Time lag and steady leakage of a back-side seal: response to five changes

MODEL AND CONVENTIONS

A Si₃N₄ seal of thickness d = 100 nm covers the back of a P-doped Si wafer, which is brought to 1050 °C (T = 1323.15 K) at time t = 0. Phosphorus that crosses the seal enters the reactor gas, and the part taken up by the layer growing on the front is autodoping.

We treat the seal as a uniform planar model film. The following parameters are assumed, so every numerical result belongs to the model and is not a property of a measured nitride:

• Diffusivity of P in the seal at T: D = 10⁻¹⁴ cm²/s, independent of concentration.
• Temperature law: D ∝ exp(−E/(kT)), with E = 3 eV and k the Boltzmann constant.
• Phosphorus concentration in the silicon at the interface: N = 10¹⁹ cm⁻³, constant in time.
• Partition coefficient between seal and silicon: K = 0.1, independent of temperature.
• Growth rate of the front layer: v = 2 nm/s.
• Fraction of the emitted atoms that the front layer takes up, without delay and over an equal area: f = 0.1.

The coordinate x runs from the inner face of the seal (x = 0) to the outer face (x = d). C(x,t) is the concentration in the seal, and its inner value is Cᵢ = KN = 1.00 × 10¹⁸ cm⁻³. The emitted flux J(t) is −D ∂C/∂x at x = d, positive outward. The emitted dose Q(t) is the integral of J from 0 to t.

The outer face releases phosphorus at the rate J = hC(d,t), where h is a desorption velocity. With the length ℓ = D/h the problem reads

∂C/∂t = D ∂²C/∂x²,  C(0,t) = Cᵢ,  C(d,t) = ℓJ(t)/D.  (1)

The baseline is an initially empty seal with ℓ = 0, that is, with zero concentration at the outer face.

THE QUESTION

Consider a short run of t₁ = 600 s and a long run of t₂ = 15000 s. Let R be the dose after a change divided by the baseline dose in a run of the same length. For each change below, made alone, predict what happens to the steady flux and the time lag, and give the sign and size of the change in dose.

(a) The wafer doping is doubled.
(b) The seal is made twice as thick.
(c) The temperature is raised by 50 K.
(d) An earlier anneal has already set up the steady profile in the seal.
(e) Desorption from the outer face is slowed until ℓ = d.

Then find the seal thickness that cancels the effect of (c) on the dose.

TIME LAG AND STEADY FLUX

Define the moment M(t) = ∫ x C dx, taken over the seal. Multiplying the diffusion equation by x and integrating by parts gives

dM/dt = −dJ − DC(d,t) + DCᵢ = DCᵢ − (d + ℓ)J,

where dJ is the product of thickness and flux. Integration over time gives

Q(t) = [DCᵢt − M(t) + M(0)]/(d + ℓ).  (2)

The steady solution of (1) is the straight line Cᵢ[1 − x/(d + ℓ)], whose moment is

M∞ = Cᵢd²(d + 3ℓ)/[6(d + ℓ)].

The difference between C and this line is a sum of decaying modes, written out in the next section. Hence M tends to M∞, and the dose approaches a straight line in time:

Q → J∞(t − t_L),  J∞ = DCᵢ/(d + ℓ),  t_L = [M∞ − M(0)]/(DCᵢ).  (3)

J∞ is the steady flux and t_L is the time lag. For the baseline, M(0) = 0 and ℓ = 0, so

Q → (DCᵢ/d)(t − d²/(6D)).  (4)

The model gives J∞ = 1.00 × 10⁹ cm⁻² s⁻¹ and t_L = 1667 s. The short run ends before the lag and the long run after it.

THE DOSE AT ANY TIME

Put ξ = x/d, τ = Dt/d² and λ = ℓ/d. The two runs end at τ₁ = 0.0600 and τ₂ = 1.50.

The modes of (1) are sin(βₙξ) exp(−βₙ²τ), where the βₙ are the positive roots of sin β + λβ cos β = 0. The sines are orthogonal on 0 ≤ ξ ≤ 1, with squared norm gₙ = 1/2 − sin(2βₙ)/(4βₙ). The overlap of each with the steady profile is Cᵢ/βₙ, so an empty start requires the amplitudes −Cᵢ/(βₙgₙ). Take the flux at ξ = 1, integrate it over time and fix the constant by (3):

Q/(Cᵢd) = (τ − τ_L)/(1 + λ) − Σ cos βₙ exp(−βₙ²τ)/(βₙ²gₙ).  (5)

Here τ_L = (1 + 3λ)/[6(1 + λ)], and the sum runs over n = 1, 2, … For the baseline βₙ = nπ and gₙ = 1/2, so that Q = Cᵢd q(τ) with

q(τ) = τ − 1/6 − (2/π²) Σ (−1)ⁿ exp(−n²π²τ)/n².  (6)

The method of images gives the same baseline solution in a form suited to short times, with sums over m = 0, 1, 2, …:

C/Cᵢ = Σ { erfc[(2m + ξ)/(2√τ)] − erfc[(2m + 2 − ξ)/(2√τ)] }.

Its flux and dose are

J/J∞ = [2/√(πτ)] Σ exp[−(2m + 1)²/(4τ)],
q(τ) = 4√τ Σ ierfc[(2m + 1)/(2√τ)],  (7)

where ierfc y = exp(−y²)/√π − y erfc y. For large y, ierfc y tends to exp(−y²)/(2√π y²). As τ → 0 the term m = 0 therefore gives

q(τ) ≈ (8/√π) τ^(3/2) exp(−1/(4τ)).  (8)

PREDICTIONS BY REASONING

The signs follow from the comparison principle for the diffusion equation: a solution that is not below another at the start and on both faces does not fall below it later. In the baseline, the profile C(x, t + s) with s > 0 starts above C(x,t) and has the same face values, so it stays above. Both vanish at x = d, so the later profile is at least as steep there. The flux thus rises monotonically from 0 to J∞, and its time average Q/t rises too. This means that

q(aτ) > a q(τ) for a > 1.  (9)

For the sizes we use (8) in the short run and (3) in the long run. In the estimates below, t_L stands for the baseline lag.

(a) Doubled doping. Problem (1) is linear, so the whole profile doubles with Cᵢ. The steady flux doubles, the lag is unchanged, and R = 2 at every time.

(b) Doubled thickness. The steady gradient halves, and so does the steady flux. The lag, proportional to d², becomes four times as long. The dose ratio is R = 2q(τ/4)/q(τ), which by (9) is below 1/2 at every time. The estimates are

short run: R ≈ (1/4) exp(−3/(4τ₁)),
long run: R ≈ (t₂ − 4t_L)/[2(t₂ − t_L)].

(c) Higher temperature. A rise ΔT multiplies D by

r = exp[(E/k)(1/T − 1/(T + ΔT))] = 2.61.

The steady flux is multiplied by r and the lag is divided by r. Since D enters the dose through the product Dt, heating acts like a run r times as long. Then R = q(rτ)/q(τ), which by (9) exceeds r. The estimates are

short run: R ≈ r^(3/2) exp[(1 − 1/r)/(4τ₁)],
long run: R ≈ (rt₂ − t_L)/(t₂ − t_L).

(d) Preloaded seal. Now M(0) = M∞, so the lag in (3) vanishes while the steady flux is unchanged. The seal emits Q = J∞t from the start. The ratio R = τ/q(τ) exceeds 1, because the baseline flux approaches J∞ from below. The estimates are

short run: R ≈ (√π/8) τ₁^(−1/2) exp(1/(4τ₁)),
long run: R ≈ t₂/(t₂ − t_L).

(e) Slow desorption. With ℓ = d, equation (3) halves the steady flux and doubles the lag. The outer concentration is now positive, so by the comparison principle C and M lie above their baseline values. In (2) the numerator falls and the denominator doubles, which puts R below 1/2 at every time.

As τ → 0 the profile varies over lengths that shrink to zero while ℓ stays fixed, so the outer face tends to a reflecting one. The first image then enters with a plus sign, and C(d,t) ≈ 2Cᵢ erfc[1/(2√τ)]. With erfc y ≈ exp(−y²)/(y√π), the flux DC(d,t)/ℓ is 2τ/λ times the baseline flux of (7). Both fluxes contain exp(−1/(4τ)), which concentrates the dose at the end of the run, so the doses have the same limiting ratio. For λ = 1 the estimates are

short run: R ≈ 2τ₁,
long run: R ≈ (t₂ − 2t_L)/[2(t₂ − t_L)].

CALCULATION

The baseline doses are 7.86 × 10⁹ cm⁻² in the short run and 1.33 × 10¹³ cm⁻² in the long run. The full ratios below come from (6) and (7) for changes (a) to (d). For (e) they come from (5), whose first roots at λ = 1 are 2.029, 4.913 and 7.979.

Steady flux relative to the baseline, and time lag:
(a) 2, with a lag of 1667 s
(b) 1/2, with a lag of 6667 s
(c) 2.61, with a lag of 639 s
(d) 1, with no lag
(e) 1/2, with a lag of 3333 s

Dose ratio R in the short run:
(a) predicted 2, full 2
(b) estimate 9.32 × 10⁻⁷, full 1.12 × 10⁻⁶
(c) estimate 54.9, full 41.9
(d) estimate 58.3, full 76.4
(e) estimate 0.120, full 0.0868

Dose ratio R in the long run:
(a) predicted 2, full 2
(b) estimate 0.3125, full 0.3200
(c) estimate 2.807, full 2.807
(d) estimate 1.125, full 1.125
(e) estimate 0.4375, full 0.4378

Every full value obeys the predicted bound. The short-run estimates lie within a factor of 3/2 of the full values, and the largest relative error of the long-run estimates is 2.3 %.

Changes (b) and (e) give the same steady flux, yet the dose in (e) is 7.7 × 10⁴ times that in (b) in the short run, against 1.37 times in the long run. Thickness enters the exponent of (8), whereas slow desorption changes the prefactor. The steady flux by itself therefore does not determine the dose of a run shorter than the lag.

The ranking of (c) and (d) depends on the length of the run. In the short run, preloading raises the dose more than heating does. In the long run heating has the larger effect, because it multiplies the slope of Q(t), while preloading adds at most the fixed amount J∞t_L.

The dose ratio R from the full solutions is plotted for each change against the run length, from t₁ = 600 s to t₂ = 15000 s, for the baseline with d = 100 nm at 1050 °C. The curves for heating by 50 K and for preloading cross before the baseline lag t_L = 1667 s, while those for (b) and (e) start far apart and draw together toward 1/2. Doubled doping gives R = 2 throughout, whereas the other ratios approach their steady-flux ratios only in runs much longer than the lag.

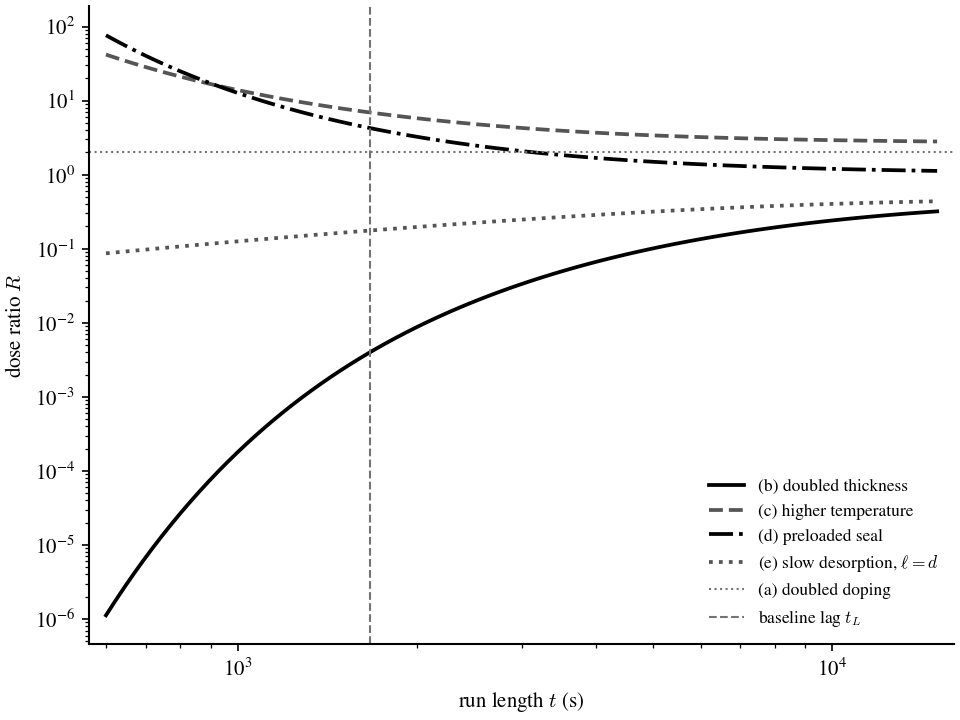

SMALL CHANGES

Define S = d ln q/d ln τ = tJ/Q, which exceeds 1 because the flux exceeds its time average. Differentiating Q = Cᵢd q(Dt/d²) at fixed t gives

∂ ln Q/∂ ln Cᵢ = 1,  ∂ ln Q/∂ ln D = S,
∂ ln Q/∂ ln d = 1 − 2S,  ∂ ln Q/∂T = SE/(kT²).

In the short run S = 5.46. To first order, the dose then falls by 9.91 % for each percent of added thickness and rises by 10.8 % per kelvin. In the long run S = 1.125, and the two figures are 1.25 % and 2.24 %.

CANCELLING THE TEMPERATURE RISE

At the higher temperature, a seal of thickness d′ emits the baseline dose if

(d′/d) q(rτd²/d′²) = q(τ).  (10)

The choice d′ = d√r = 161 nm restores the lag but leaves the dose √r times too large. The choice d′ = rd = 261 nm restores the steady flux and makes the left side r q(τ/r), which by (9) is below q(τ). Since 1 − 2S is negative, the dose falls monotonically with thickness, and (10) has one root between these two values. Solving it gives d′ = 169 nm for the short run and d′ = 228 nm for the long run.

CONSEQUENCE FOR THE FRONT LAYER

Let growth start at t = 0, and let the incorporated atoms stay where they are built in. The material at height z = vt then receives from the back side the concentration

N_epi(z) = f J(z/v)/v.

In the baseline this rises monotonically from zero to the plateau fJ∞/v = 5.00 × 10¹⁴ cm⁻³. The rise is gradual: by (7), the flux is 7.14 % of J∞ at the end of the short run and 61.7 % at t = t_L.

Compared with a layer doped at the plateau level throughout, a thick layer lacks the dose fJ∞t_L = fCᵢd/6 = 1.67 × 10¹¹ cm⁻², which is independent of D. This deficit equals the plateau content of a slice of thickness vt_L = 3333 nm. The seal thus delays autodoping by d²/(6D) and then limits it to fDCᵢ/(vd).

This conclusion rests on the premises used above: one-dimensional diffusion through an intact, initially empty film, constant D and Cᵢ during the run, zero concentration at the outer face, constant f and v, and the back side as the sole source of phosphorus.